\section*{Question}

\textbf{How does covalency give the ligand hyperfine tensor and the orbital reduction factor, and what follows for $\mathrm{IrCl_6^{2-}}$?}

I want to calculate the superhyperfine coupling of $^{35}$Cl for $\mathrm{IrCl_6^{2-}}$ diluted in $\mathrm{(NH_4)_2PtCl_6}$. For an octahedral complex with antibonding LCAO orbitals I have the ligand tensor
\begin{equation}\label{eq:tensor}
A_\parallel=A_s+2(A_p+A_d),\qquad A_\perp=A_s-(A_p+A_d),
\end{equation}
where $A_d$ is a point-dipole term and
\begin{equation}\label{eq:parts}
A_s=\frac{f_sA_{ns}}{2S},\qquad A_p=\frac{(f_\sigma-f_\pi)A_{np}}{2S}.
\end{equation}
For the orbital reduction factor of the $t_{2g}$ shell I have
\begin{equation}\label{eq:k}
k=1-\tfrac12N_\pi^2\lambda_\pi^2 .
\end{equation}
Where do the factor $1/(2S)$, the minus sign before $f_\pi$ and the $\tfrac12$ in $k$ come from? Does the formula for $k$ require zero overlap? And may I simply put $S=\tfrac12$ for the iridium complex?

\section*{Answer}

Equations \eqref{eq:tensor} and \eqref{eq:parts} together describe an orbital singlet whose open subshells are half filled. Equation \eqref{eq:k} holds with the metal--ligand overlap included. For the spin--orbit doublet of a $t_{2g}^5$ ion you cannot put $S=\tfrac12$ in \eqref{eq:parts}, because the electron also has orbital angular momentum about the ligand nucleus. I derive your three formulas first and then the tensor of that doublet from the same orbitals.

\subsection*{1. Premises and conventions}

Units are SI, angular momenta are in units of $\hbar$, and the electron spin $g$ factor is set to 2. The Zeeman operator of one electron is $\mu_B\mathbf B\cdot(\mathbf l+2\mathbf s)$, with $\mathbf l$ taken about the metal nucleus. A ligand nucleus has the moment $g_N\mu_N\mathbf I$. The coupling tensor is an energy, defined by $H=\mathbf S\cdot\mathsf A\cdot\mathbf I$. The indices $a,b,i,j$ run over $x,y,z$.

\begin{enumerate}
\item The metal is at the origin, and six identical ligands lie at distance $R$ on the axes $\pm x,\pm y,\pm z$. A superscript names the ligand on which a function is centred. The tensor is calculated for the ligand $+z$, so $\parallel$ means along $z$; the other five follow by rotation.
\item The orbitals are real linear combinations of the metal $d$ functions and the ligand valence $ns$ and $np$ functions, with the same spatial function for both spins. Core, bonding and nonbonding orbitals are doubly occupied. The open shell lies in the antibonding orbitals.
\item Integrals between functions on different ligands are set to zero. Metal--ligand overlaps are kept.
\item In the hyperfine coupling of a ligand nucleus, the matrix elements between functions on that same ligand are calculated explicitly. All the rest is replaced by the field of a point dipole at the metal that carries the magnetic moment of the complex.
\item The Zeeman and hyperfine operators are taken to first order within the ground multiplet.
\end{enumerate}

The electronic parts of both operators are odd under time reversal. Each therefore has opposite expectation values in a spin-orbital and in its time-reversed partner. A filled set of spin-orbitals that is closed under time reversal thus contributes zero, and the doubly occupied orbitals drop out.

\subsection*{2. The antibonding orbitals}

The function $d_{zx}$ has lobes beside the ligands $\pm z$ and $\pm x$. The ligand combination of the same symmetry uses $p_x$ on the first pair and $p_z$ on the second, with signs that follow those of the product $zx$. With its two partners it reads
\begin{equation}\label{eq:chi}
\begin{aligned}
\chi_{zx}&=\tfrac12\left(p_x^{+z}-p_x^{-z}+p_z^{+x}-p_z^{-x}\right),\\
\chi_{yz}&=\tfrac12\left(p_y^{+z}-p_y^{-z}+p_z^{+y}-p_z^{-y}\right),\\
\chi_{xy}&=\tfrac12\left(p_y^{+x}-p_y^{-x}+p_x^{+y}-p_x^{-y}\right).
\end{aligned}
\end{equation}
These are normalised by premise 3. With the group overlap $\Delta_\pi=\langle d_{zx}|\chi_{zx}\rangle$ taken positive, the antibonding $t_{2g}$ orbitals have $\lambda_\pi>0$ in
\begin{equation}\label{eq:t2g}
\psi_{zx}=N_\pi(d_{zx}-\lambda_\pi\chi_{zx}),\qquad
N_\pi^{-2}=1-2\lambda_\pi\Delta_\pi+\lambda_\pi^2,
\end{equation}
and likewise for $yz$ and $xy$.

For the $e_g$ pair, let $\theta$ stand for $3z^2-r^2$ and $\epsilon$ for $x^2-y^2$. Let $\phi$ be either the ligand $s$ function or the function $p_\sigma$ that points towards the metal. The normalised combinations are
\begin{equation}
\begin{aligned}
\chi_\theta[\phi]&=\tfrac1{\sqrt{12}}\left(2\phi^{+z}+2\phi^{-z}-\phi^{+x}-\phi^{-x}-\phi^{+y}-\phi^{-y}\right),\\
\chi_\epsilon[\phi]&=\tfrac12\left(\phi^{+x}+\phi^{-x}-\phi^{+y}-\phi^{-y}\right).
\end{aligned}
\end{equation}
For $\gamma=\theta,\epsilon$ the antibonding orbitals are
\begin{equation}
\psi_\gamma=N_\sigma\left(d_\gamma-\lambda_\sigma\chi_\gamma[p_\sigma]-\lambda_s\chi_\gamma[s]\right).
\end{equation}
The $s$ and $p$ functions of one ligand are orthogonal, so $N_\sigma^{-2}=1-2\lambda_\sigma\Delta_\sigma-2\lambda_s\Delta_s+\lambda_\sigma^2+\lambda_s^2$, with group overlaps defined as before. The five antibonding orbitals are mutually orthogonal by symmetry.

Now collect what sits on the ligand $+z$. The orbital $\psi_\theta$ contains its $s$ and $p_z$ functions, $\psi_{zx}$ its $p_x$ and $\psi_{yz}$ its $p_y$, while $\psi_\epsilon$ and $\psi_{xy}$ contain none of its functions. The squared amplitudes define the transfer fractions:
\begin{equation}\label{eq:f}
f_s=\tfrac13N_\sigma^2\lambda_s^2,\qquad
f_\sigma=\tfrac13N_\sigma^2\lambda_\sigma^2,\qquad
f_\pi=\tfrac14N_\pi^2\lambda_\pi^2 .
\end{equation}
Each refers to one atomic function on one ligand.

\subsection*{3. The hyperfine operator on a ligand}

Let $\mathbf r=r\mathbf u$ be the electron's position relative to the ligand nucleus, with $\mathbf u$ a unit vector, and let $\mathbf l'$ be its orbital angular momentum about that nucleus. The nonrelativistic hyperfine operator of a point nucleus is
\begin{equation}\label{eq:hf}
h_{\rm hf}=C\left[\frac{\mathbf l'+3\mathbf u(\mathbf u\cdot\mathbf s)-\mathbf s}{r^3}+\frac{8\pi}{3}\delta(\mathbf r)\,\mathbf s\right]\cdot\mathbf I,
\qquad C=\frac{\mu_0}{4\pi}\,2\mu_Bg_N\mu_N .
\end{equation}
It is even under inversion about the nucleus, so it has no element between $s$ and $p$. The two can be treated separately.

In an $s$ function the orbital term vanishes and the dipolar term averages to zero over angles. The contact term leaves $A_{ns}\,\mathbf s\cdot\mathbf I$, with
\begin{equation}
A_{ns}=\frac{8\pi}{3}\,C\,|\phi_{ns}(0)|^2 .
\end{equation}

A $p$ function vanishes at the nucleus and has no contact term. Its angular part is $\sqrt{3/4\pi}\,u_a$, and the radial integral supplies $P=C\langle r^{-3}\rangle_{np}$. The angular integrals need the spherical averages
\begin{equation}
\overline{u_au_b}=\tfrac13\delta_{ab},\qquad
\overline{u_au_bu_iu_j}=\tfrac1{15}\left(\delta_{ab}\delta_{ij}+\delta_{ai}\delta_{bj}+\delta_{aj}\delta_{bi}\right).
\end{equation}
Isotropy fixes their form, and contraction with $\mathbf u\cdot\mathbf u=1$ fixes the coefficients. They give
\begin{equation}\label{eq:T}
T_{ij}^{ab}\equiv\langle p_a|3u_iu_j-\delta_{ij}|p_b\rangle
=\tfrac35\left(\delta_{ai}\delta_{bj}+\delta_{aj}\delta_{bi}\right)-\tfrac25\delta_{ab}\delta_{ij}.
\end{equation}
From $l'_zp_x=ip_y$ and its cyclic partners, $\langle p_a|l'_i|p_b\rangle=-i\varepsilon_{iab}$. Within the $p$ shell the operator is therefore
\begin{equation}\label{eq:hp}
\langle p_a|h_{\rm hf}|p_b\rangle=P\sum_iI_i\Big(-i\varepsilon_{iab}+\sum_jT_{ij}^{ab}s_j\Big).
\end{equation}
For an electron in $p_z$, \eqref{eq:T} gives the principal values $P(-\tfrac25,-\tfrac25,\tfrac45)$. This is $A_{np}(-1,-1,2)$ with the definition
\begin{equation}\label{eq:Anp}
A_{np}=\tfrac25P=\tfrac25\,C\,\langle r^{-3}\rangle_{np}.
\end{equation}

The point-dipole term of premise 4 remains. If the multiplet has the isotropic Zeeman operator $g\mu_B\mathbf B\cdot\mathbf S$, its moment is $-g\mu_B\mathbf S$. The energy of this dipole and the nuclear dipole, a distance $R$ apart along $z$, is
\begin{equation}\label{eq:Ad}
H_d=A_d\left(3S_zI_z-\mathbf S\cdot\mathbf I\right),\qquad
A_d=\frac{\mu_0}{4\pi}\,\frac{g\mu_Bg_N\mu_N}{R^3}.
\end{equation}
It adds $2A_d$ to $A_\parallel$ and $-A_d$ to $A_\perp$.

\subsection*{4. The ligand tensor of an orbital singlet}

Take a configuration in which each subshell is empty, half filled with parallel spins, or full. Examples are $t_{2g}^3$ with $S=\tfrac32$, $t_{2g}^3e_g^2$ with $S=\tfrac52$, and $t_{2g}^6e_g^2$ with $S=1$. Spin--orbit coupling is omitted in this section. The state with $M_S=S$ is then a single determinant with $2S$ singly occupied real orbitals.

An orbital angular momentum operator is Hermitian and imaginary, so its expectation value in a real orbital is zero. The orbital terms of the Zeeman and hyperfine operators thus vanish, and $g=2$.

Every remaining term is a sum over electrons $\nu$ of the form $\sum_\nu o(\nu)\,\mathbf s(\nu)$, where $o$ acts on position. This is a vector in spin space, so by the Wigner--Eckart theorem it equals $c\,\mathbf S$ within the multiplet, with a constant $c$. In the state $M_S=S$ each unpaired electron has $s_z=\tfrac12$, and the $z$ component gives $cS=\tfrac12\sum_{\rm open}\langle\psi|o|\psi\rangle$. Hence
\begin{equation}\label{eq:proj}
\sum_\nu o(\nu)\,\mathbf s(\nu)\;\longrightarrow\;\frac{\mathbf S}{2S}\sum_{\rm open}\langle\psi|o|\psi\rangle .
\end{equation}
This is the origin of $1/(2S)$: each of the $2S$ unpaired electrons carries that share of the total spin.

The contact term comes from $\psi_\theta$ and gives $A_s=f_sA_{ns}/(2S)$. The dipolar term comes from $p_z$ with weight $f_\sigma$ and from $p_x$ and $p_y$ with weight $f_\pi$ each. By \eqref{eq:T} all three tensors are diagonal, and the principal values along $x,y,z$ add up to
\begin{equation}
\begin{aligned}
&\frac{A_{np}}{2S}\left[f_\sigma(-1,-1,2)+f_\pi(2,-1,-1)+f_\pi(-1,2,-1)\right]\\
&\qquad=\frac{(f_\sigma-f_\pi)A_{np}}{2S}\,(-1,-1,2).
\end{aligned}
\end{equation}
The minus sign arises because equal weights in all three $p$ functions make a spherical density, whose dipolar tensor is zero. The pair $p_x,p_y$ therefore acts as the negative of $p_z$.

Adding the contact term and \eqref{eq:Ad} gives \eqref{eq:tensor} with \eqref{eq:parts}. The fractions of an empty or full subshell are to be set to zero, since that subshell is absent from the sum in \eqref{eq:proj}. For $g_N>0$ it follows that $A_p$ is negative for $t_{2g}^3$ and positive for $t_{2g}^6e_g^2$.

\subsection*{5. The orbital reduction factor}

Define $k$ as the ratio of a matrix element of $\mathbf l$ between the $t_{2g}$ orbitals \eqref{eq:t2g} to the same element between pure $d$ functions. Applying $l_z=-i(x\partial_y-y\partial_x)$ gives
\begin{equation}
l_zd_{zx}=i\,d_{yz},\qquad l_zd_{yz}=-i\,d_{zx}.
\end{equation}
The element $\langle\psi_{yz}|l_z|\psi_{zx}\rangle$ has four parts. The metal part is $\langle d_{yz}|l_z|d_{zx}\rangle=i$. In the two cross terms let the Hermitian operator $l_z$ act on the $d$ function, which turns each into an overlap:
\begin{equation}
\langle\chi_{yz}|l_z|d_{zx}\rangle=i\Delta_\pi,\qquad
\langle d_{yz}|l_z|\chi_{zx}\rangle=i\Delta_\pi .
\end{equation}

For the ligand part, premise 3 leaves the ligands that $\chi_{yz}$ and $\chi_{zx}$ have in common, and by \eqref{eq:chi} these are $\pm z$. They lie on the axis of rotation, so $l_z=l'_z$ for them and $l_zp_x^{\pm z}=ip_y^{\pm z}$. Each contributes $i/4$:
\begin{equation}
\langle\chi_{yz}|l_z|\chi_{zx}\rangle=\tfrac14(i+i)=\tfrac i2 .
\end{equation}
The sum of the four parts is
\begin{equation}
\langle\psi_{yz}|l_z|\psi_{zx}\rangle=iN_\pi^2\left(1-2\lambda_\pi\Delta_\pi+\tfrac12\lambda_\pi^2\right).
\end{equation}
By \eqref{eq:t2g} the bracket equals $N_\pi^{-2}-\tfrac12\lambda_\pi^2$. Dividing by $i$ and using \eqref{eq:f},
\begin{equation}\label{eq:kf}
k=1-\tfrac12N_\pi^2\lambda_\pi^2=1-2f_\pi .
\end{equation}
The $\tfrac12$ in your formula counts the two ligands, out of the four in each orbital, that are not shared: they enter the normalisation but add nothing to the ligand part of $l_z$. The overlap has not been set to zero: it is contained in $N_\pi$.

The other elements of $l_z$ within the shell vanish. The diagonal ones are zero because the orbitals are real. Those that join $\psi_{xy}$ to $\psi_{yz}$ or $\psi_{zx}$ are zero because $l_z$ and $\psi_{xy}$ are even under $z\to-z$, whereas the other two orbitals are odd. Cyclic permutation of the axes gives $l_x$ and $l_y$. Label each orbital by its missing axis, so that $\psi_x\equiv\psi_{yz}$, $\psi_y\equiv\psi_{zx}$ and $\psi_z\equiv\psi_{xy}$. Then
\begin{equation}\label{eq:Lambda}
\langle\psi_a|l_i|\psi_b\rangle=k\,(\Lambda_i)_{ab},\qquad(\Lambda_i)_{ab}=i\varepsilon_{iab}.
\end{equation}
The matrices $-\boldsymbol\Lambda$ are those of a $p$ shell, so they form an angular momentum with quantum number 1.

\subsection*{6. The ground doublet of $t_{2g}^5$}

Two premises are added. The states are confined to the configuration $t_{2g}^5$, with no admixture of $e_g$. The spin--orbit coupling within the shell is $\zeta\boldsymbol\Lambda\cdot\mathbf s$ for each electron, with $\zeta>0$. The six states of $t_{2g}^5$ form the single term $^2T_2$, so the electron repulsion shifts them equally.

Coupling $-\boldsymbol\Lambda$ and $\mathbf s$ to a resultant $J$ gives the one-electron energies
\begin{equation}
E_J=-\tfrac12\zeta\left[J(J+1)-2-\tfrac34\right].
\end{equation}
There is a quartet at $-\zeta/2$ and a doublet at $+\zeta$. In the ground state four electrons fill the quartet and the fifth occupies the doublet. The quartet is closed under time reversal and drops out, so the magnetic matrix elements are those of one electron in the doublet.

Let $\tau_a$ be the Pauli matrices and $\xi_\pm$ the spin functions $\uparrow,\downarrow$. The doublet states are
\begin{equation}\label{eq:doublet}
|\pm\rangle=\frac1{\sqrt3}\sum_a\psi_a\,\tau_a\xi_\pm .
\end{equation}
To verify this, use three consequences of the Pauli algebra:
\begin{equation}\label{eq:pauli}
\sum_a\tau_a\tau_a=3,\qquad
\sum_{ab}\varepsilon_{iab}\tau_a\tau_b=2i\tau_i,\qquad
\sum_a\tau_a\tau_i\tau_a=-\tau_i .
\end{equation}
The first shows that the states are orthonormal. Acting with $\boldsymbol\Lambda\cdot\mathbf s$ replaces the factor $\tau_a$ beside $\psi_a$ by $\tfrac i2\sum_{ib}\varepsilon_{iab}\tau_i\tau_b$, which equals $\tau_a$ by the second. The eigenvalue is therefore $+1$, as required.

Define the effective spin $\tilde{\mathbf S}$ as the operator with the matrices $\boldsymbol\tau/2$ in the basis \eqref{eq:doublet}. All signs below refer to this basis. From \eqref{eq:Lambda} and \eqref{eq:pauli},
\begin{equation}
\begin{aligned}
s_i&\to\tfrac16\sum_a\tau_a\tau_i\tau_a=-\tfrac13\tilde S_i,\\
l_i&\to\tfrac{ik}{3}\sum_{ab}\varepsilon_{iab}\tau_a\tau_b=-\tfrac43k\,\tilde S_i .
\end{aligned}
\end{equation}
The Zeeman operator becomes $g\mu_B\mathbf B\cdot\tilde{\mathbf S}$, with the isotropic value
\begin{equation}\label{eq:g}
g=-\frac{2+4k}{3}=-\left(2-\tfrac83f_\pi\right).
\end{equation}
The negative sign means that the magnetic moment is parallel to $\tilde{\mathbf S}$. It carries over to $A_d$ through \eqref{eq:Ad}.

\subsection*{7. The ligand tensor of the doublet}

On the ligand $+z$, the orbital $\psi_x$ contains $-\sqrt{f_\pi}\,p_y$ and $\psi_y$ contains $-\sqrt{f_\pi}\,p_x$. The part of \eqref{eq:doublet} on this ligand is therefore
\begin{equation}\label{eq:lig}
-\sqrt{\frac{f_\pi}{3}}\sum_ap_a\,w_a\xi_\pm,\qquad w_x=\tau_y,\quad w_y=\tau_x,\quad w_z=0 .
\end{equation}
Insert this in \eqref{eq:hp}. The orbital term multiplies $I_i$ by
\begin{equation}
O_i=-\frac{iPf_\pi}{3}\sum_{ab}\varepsilon_{iab}\,w_aw_b .
\end{equation}
For $i=x$ or $y$ every term contains $w_z$ and vanishes. For $i=z$ the sum is $\tau_y\tau_x-\tau_x\tau_y=-2i\tau_z$, so
\begin{equation}\label{eq:orb}
O_z=-\tfrac43Pf_\pi\tilde S_z=-\tfrac{10}{3}f_\pi A_{np}\tilde S_z .
\end{equation}

With \eqref{eq:T}, the spin-dipolar term multiplies $I_i$ by
\begin{equation}
D_i=\frac{Pf_\pi}{6}\Big[\tfrac35\sum_j\left(w_i\tau_jw_j+w_j\tau_jw_i\right)-\tfrac25\sum_aw_a\tau_iw_a\Big].
\end{equation}
The first sum vanishes, because $\sum_j\tau_jw_j$ and $\sum_jw_j\tau_j$ both equal $\tau_x\tau_y+\tau_y\tau_x=0$. The second sum is $\tau_x\tau_i\tau_x+\tau_y\tau_i\tau_y$, which is zero for $i=x,y$ and $-2\tau_z$ for $i=z$. Hence
\begin{equation}\label{eq:dip}
D_z=\tfrac4{15}Pf_\pi\tilde S_z=\tfrac23f_\pi A_{np}\tilde S_z .
\end{equation}
The orbital term is five times the spin-dipolar term in magnitude and has the opposite sign. There is no contact term, since the $t_{2g}$ orbitals contain no ligand $s$ function. Adding \eqref{eq:orb}, \eqref{eq:dip} and the point dipole gives
\begin{equation}\label{eq:result}
\boxed{A_\parallel=-\tfrac83f_\pi A_{np}+2A_d,\qquad A_\perp=-A_d}
\end{equation}
with $A_d$ evaluated for the $g$ of \eqref{eq:g}. This result holds under premises 1--5 and the two premises of section 6.

The absence of a covalent term in $A_\perp$ also follows from a selection rule. Written out, \eqref{eq:lig} is proportional to $(p_x-ip_y)\!\downarrow$ for $|+\rangle$ and to $(p_x+ip_y)\!\uparrow$ for $|-\rangle$. These have total angular momentum $-\tfrac32$ and $+\tfrac32$ along the bond. The electronic factor of \eqref{eq:hf} is a vector operator, which changes that projection by at most 1, so it cannot connect them.

Like any axial tensor, \eqref{eq:result} can be cast in the form \eqref{eq:tensor}, but the coefficients are then
\begin{equation}\label{eq:eff}
A_s^{\rm eff}=A_p^{\rm eff}=-\tfrac89f_\pi A_{np}.
\end{equation}
Equation \eqref{eq:parts} with $S=\tfrac12$ and $f_s=f_\sigma=0$ would give $A_s=0$ and $A_p=-f_\pi A_{np}$ instead. Interpreting the doublet's tensor through \eqref{eq:parts} would thus attribute its isotropic part to an $s$ transfer that the orbitals do not contain.

Finally, the point-dipole term cancels in the trace of \eqref{eq:result}, and \eqref{eq:g} eliminates $f_\pi$:
\begin{equation}\label{eq:trace}
A_\parallel+2A_\perp=-(2+g)\,A_{np}.
\end{equation}
Within the model, this ties the ligand tensor to the $g$ factor without reference to $R$, $\lambda_\pi$ or $\Delta_\pi$.

\subsection*{8. Numerical illustration: a model of $\mathrm{IrCl_6^{2-}}$ in $\mathrm{(NH_4)_2PtCl_6}$}

Six Cl$^-$ ligands and a total charge of $-2$ leave Ir$^{4+}$, with five $d$ electrons. The model assumes that these form the doublet of section 6, and that the host keeps the complexes octahedral and magnetically isolated. All six ligands are taken as $^{35}$Cl, with an assumed spin $I=\tfrac32$ and no quadrupole term. The hyperfine coupling of the iridium nucleus is omitted from the model.

The assumed parameters are $\lambda_\pi=0.5$, $\Delta_\pi=0.1$, $R=0.23$ nm, $g_N=0.55$ and $\langle r^{-3}\rangle_{3p}=7\,a_0^{-3}$, where $a_0$ is the Bohr radius. The results belong to this model and are not measured values of the salt.

Equations \eqref{eq:t2g}, \eqref{eq:f}, \eqref{eq:kf} and \eqref{eq:g} give
\begin{equation}
N_\pi^2=0.870,\qquad f_\pi=0.0543,\qquad k=0.891,\qquad g=-1.855.
\end{equation}
With $h$ the Planck constant, \eqref{eq:Anp} and \eqref{eq:Ad} give $A_{np}/h=147$ MHz and $A_d/h=-0.593$ MHz. The tensor is made up as follows.

\begin{center}
\begin{tabular}{lcc}
Contribution & $A_\parallel/h$ (MHz) & $A_\perp/h$ (MHz)\\
\hline
Ligand orbital, \eqref{eq:orb} & $-26.62$ & $0$\\
Ligand spin-dipolar, \eqref{eq:dip} & $5.32$ & $0$\\
Point dipole, \eqref{eq:Ad} & $-1.19$ & $0.59$\\
\hline
Total, \eqref{eq:result} & $-22.48$ & $0.59$
\end{tabular}
\end{center}

The isotropic part \eqref{eq:eff} is $A_s^{\rm eff}/h=-7.10$ MHz, although $f_s=0$.

The plot below compares the doublet's tensor \eqref{eq:result} with the singlet formulas \eqref{eq:tensor} and \eqref{eq:parts} for $S=\tfrac12$ and $f_s=f_\sigma=0$ as $\lambda_\pi$ varies, with $\Delta_\pi=0.1$, $R=0.23$ nm and $A_{np}/h=147$ MHz held fixed and the same $A_d$ used in both. They agree at $\lambda_\pi=0$, where only the point dipole remains, but the singlet formulas give just $\tfrac34$ of the covalent part of $A_\parallel$ and make $A_\perp$ grow with covalency, whereas the doublet's $A_\perp$ stays at the small value $-A_d$. At the assumed $\lambda_\pi=0.5$ they would give $A_\perp/h=8.58$ MHz instead of $0.59$ MHz.

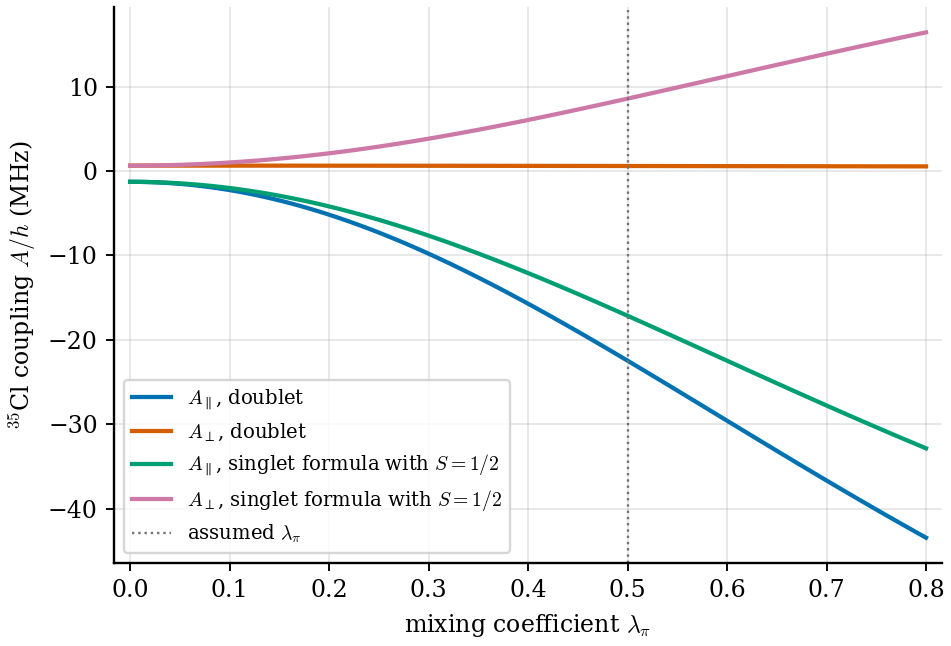

Now put the field along $z$. It is parallel to the bonds of two ligands and perpendicular to those of the other four. Let $m_\parallel$ and $m_\perp$ be the sums of the nuclear projections on $z$ in these two sets. To first order in the couplings relative to $|g|\mu_BB$, the transitions at frequency $\nu_0$ that conserve the nuclear projections lie at
\begin{equation}
B=\frac{h\nu_0}{|g|\mu_B}-\frac{A_\parallel m_\parallel+A_\perp m_\perp}{g\mu_B}.
\end{equation}
Two spins $\tfrac32$ give $m_\parallel=-3,\dots,3$ in $1,2,3,4,3,2,1$ ways. With equally populated nuclear states the chlorine pattern consists of seven groups with these relative intensities, spaced by $|A_\parallel/g|/\mu_B=0.866$ mT. The four other nuclei split each group into 13 lines spaced by $|A_\perp/g|/\mu_B=0.0228$ mT. A group thus spans $0.274$ mT, less than the spacing of the groups, so the seven groups of this pattern are separate.